Harmonic upper bound on the range in a compound: B at 50 keV in SiO₂

1. Statement and conventions

An ion enters an amorphous target with energy E₀ and slows down continuously to rest. The stopping power S(E) = −dE/ds is the energy lost per unit path length s. It is counted positive and depends on the energy alone. The range R in this text is the total path length:

R = ∫ dE / S(E), from E = 0 to E = E₀.

The stopping powers of the components add:

S(E) = Σ S_i(E), with S_i(E) = n_i ε_i(E).

Here n_i is the number of atoms of component i per unit volume of the compound, and ε_i is the stopping cross section per atom. R_i is the path length when component i alone is present, still at density n_i:

R_i = ∫ dE / S_i(E), over the same energies.

Each S_i is piecewise continuous and positive for 0 < E ≤ E₀, and each R_i is finite. Then

R ≤ R_up, with R_up = [Σ 1/R_i]⁻¹.

Equality holds if and only if all S_i(E) are proportional to one another over the whole energy interval, apart from isolated energies that do not affect the integrals. Their magnitudes may differ; their ratios must not change with energy.

The bound can also be read through mean stopping powers. Define M_i = E₀/R_i, which is the harmonic mean of S_i over energy, and M = E₀/R for the compound. The statement then becomes M ≥ Σ M_i: the harmonic mean of the sum is at least the sum of the harmonic means.

2. The smallest model

One component gives R = R_up, and so does any set of stopping powers that do not vary with energy. The smallest model with a gap therefore has two components and two energy intervals.

Take Si and O as the components. Divide the energy scale at E₀/2 into a low interval (index 1) and a high interval (index 2), and let each stopping power be constant within an interval.

Let x₁ and x₂ be the path lengths spent in the two intervals with Si alone, and y₁ and y₂ those with O alone:

x_k = E₀ / (2 S_Si,k)
y_k = E₀ / (2 S_O,k)

The component ranges are sums:

R_Si = x₁ + x₂
R_O = y₁ + y₂

In the compound the stopping powers add within each interval, so the reciprocal path lengths add there:

R = x₁y₁/(x₁ + y₁) + x₂y₂/(x₂ + y₂).

The bound combines the reciprocals after the intervals have been summed:

R_up = (x₁ + x₂)(y₁ + y₂) / (x₁ + x₂ + y₁ + y₂).

Putting the difference over a common denominator gives

R_up − R = (x₁y₂ − x₂y₁)² / [(x₁ + y₁)(x₂ + y₂)(x₁ + x₂ + y₁ + y₂)].

The numerator is a square and the denominator is positive, so R ≤ R_up. The gap closes exactly when x₁/y₁ = x₂/y₂. In terms of stopping powers this is S_O,1/S_Si,1 = S_O,2/S_Si,2, which is the proportionality condition.

3. Numbers

The ion is B at E₀ = 50 keV, so each interval is 25 keV wide. The four partial stopping powers are assumed parameters of the model:

Si, low interval: 60 eV/nm
Si, high interval: 120 eV/nm
O, low interval: 140 eV/nm
O, high interval: 160 eV/nm

All lengths below are results of this model, not measured ranges in SiO₂.

Path lengths with one component alone:

Si: x₁ = 417 nm, x₂ = 208 nm, R_Si = 625 nm
O: y₁ = 179 nm, y₂ = 156 nm, R_O = 335 nm

Path lengths in the compound:

Low interval: 125 nm
High interval: 89.3 nm
Sum: R = 214.3 nm

The harmonic bound is R_up = 218.0 nm. The gap is 3.74 nm, or 1.74 % of R.

In terms of mean stopping powers, M_Si = 80.00 eV/nm and M_O = 149.3 eV/nm. They add to 229.3 eV/nm, while the compound has M = 233.3 eV/nm. The larger mean stopping power corresponds to the shorter path.

4. The general statement

The proof for any number of components uses two sets of fractions. The first is the share of the energy loss that goes to component i at energy E:

f_i(E) = S_i(E)/S(E).

The second is a set of constants built from the component ranges:

w_i = R_up/R_i.

Each set adds to 1. Expanding the square and using these two sums gives, at each energy,

Σ (w_i − f_i)²/S_i = Σ w_i²/S_i − 2/S + 1/S = Σ w_i²/S_i − 1/S.

Now integrate over energy. The first term on the right becomes

Σ w_i² R_i = R_up² Σ 1/R_i = R_up,

and the second becomes −R. The result is an exact expression for the gap:

R_up − R = ∫ Σ (w_i − f_i(E))² / S_i(E) dE.

The integrand is nowhere negative, which proves the bound. A zero gap requires f_i(E) = w_i for every component throughout the interval, apart from isolated energies, so the stopping powers are proportional. Conversely, if S_i = c_i S with constant c_i, then R_i = R/c_i. Since the c_i add to 1, R_up = R.

For two components, f_O = 1 − f_Si and w_O = 1 − w_Si. With ds = dE/S for the path length spent in an energy step dE, the gap relative to R becomes an average along the path in the compound:

(R_up − R)/R = average of (w_Si − f_Si)² / [f_Si(1 − f_Si)].

The numerator is the squared departure of the energy-loss share from its constant reference value.

5. Comparing the model with the general statement

In the model, the Si share of the energy loss is f_Si = 0.300 in the low interval and 0.429 in the high interval. The constant is w_Si = 0.349, which lies between them.

Inserting these three numbers and the four stopping powers into the general gap integral gives 3.74 nm. This agrees with the closed form of section 2, so the two-interval model reproduces both the inequality and the size of the gap.

6. Two controls

Control A: proportional stopping powers. Keep both Si values and the low-energy O value. Change the high-energy O value to S_O,1 S_Si,2/S_Si,1 = 280 eV/nm. Both stopping powers now rise by the same factor between the intervals. The compound range is 187.5 nm and the bound is 187.5 nm: the gap has closed, although the two components still have different stopping powers.

Control B: equal component ranges, different compound range. Return to the original values and exchange the two Si stopping powers, so that the larger one acts in the low interval. R_Si is a sum over two intervals of equal width, so it does not change. R_O and R_up do not change either. The compound range, however, becomes 209.8 nm instead of 214.3 nm, and the gap grows to 8.23 nm.

Control B shows that R_Si and R_O do not determine R. They determine an upper bound, and the general gap formula supplies the rest from the change of the energy-loss share with energy.

The plot below shows the relative gap (R_up − R)/R against S_O,2, with S_O,1 fixed at 140 eV/nm and the Si stopping powers 60 and 120 eV/nm in the original or the exchanged order. Each curve touches zero only where the stopping powers are proportional, at 280 eV/nm for the original order and 70 eV/nm for the exchanged one, and rises on both sides. At any given S_O,2 the two curves share the same R_Si, R_O and R_up, so their separation comes from the compound range alone.

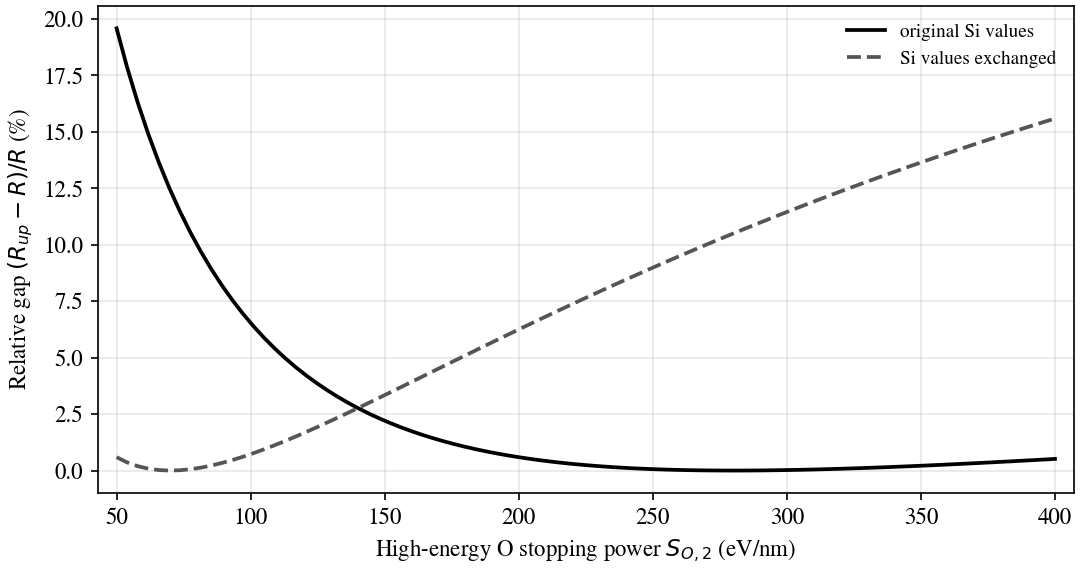

7. Smooth stopping powers and a tighter bound

The closed form of section 2 also has a use when the stopping powers vary smoothly. Cut the energy interval at any interior point and let x_k and y_k be the path lengths of two components in each part, obtained by integration. The general bound applies to each part separately, so

R ≤ x₁y₁/(x₁ + y₁) + x₂y₂/(x₂ + y₂) ≤ R_up.

The second inequality follows from the algebraic identity of section 2, which holds for any positive x_k and y_k. A cut therefore never weakens the bound. It improves it whenever x₁/y₁ differs from x₂/y₂.

A model pair of components a and b shows this with simple integrals. Let u = E/E₀ and take S_a = S₀√u and S_b = S₀, with a constant S₀. In units of E₀/S₀,

R_a = ∫ du/√u = 2
R_b = ∫ du = 1
R = ∫ du/(1 + √u) = 2(1 − ln 2) = 0.6137

with all integrals from 0 to 1. The uncut bound is 2/3, or 0.6667.

Now cut at u = 1/4. Component a has path lengths 1 and 1 in the two parts, and component b has 1/4 and 3/4. The cut bound is 1/5 + 3/7 = 0.6286. It lies between R and the uncut bound, as required.

8. Using the bound

Step 1. Put each component range at its partial density. Suppose a path length R_i⁰ is given for the pure element at atomic density n_i⁰, with the same ε_i(E) and the same E₀. The product of density and path length equals ∫ dE/ε_i in both cases, so

R_i = R_i⁰ n_i⁰/n_i.

For SiO₂ with n formula units per unit volume, n_Si = n and n_O = 2n.

Step 2. Add the reciprocals 1/R_i and invert the sum. The result is R_up.

Step 3. If the component path lengths are known as functions of energy, cut the interval and add the bounds of the parts, as in section 7.

Step 4. Read the result as a limit on path length. The straight-line distance between the entry point and the stopping point cannot exceed the path length, so R_up also limits the depth at which the ion comes to rest.

A change of density at fixed composition and fixed ε_i(E) needs no new integration. If all n_i are multiplied by λ, then R, every R_i and R_up are divided by λ, and the relative gap stays the same.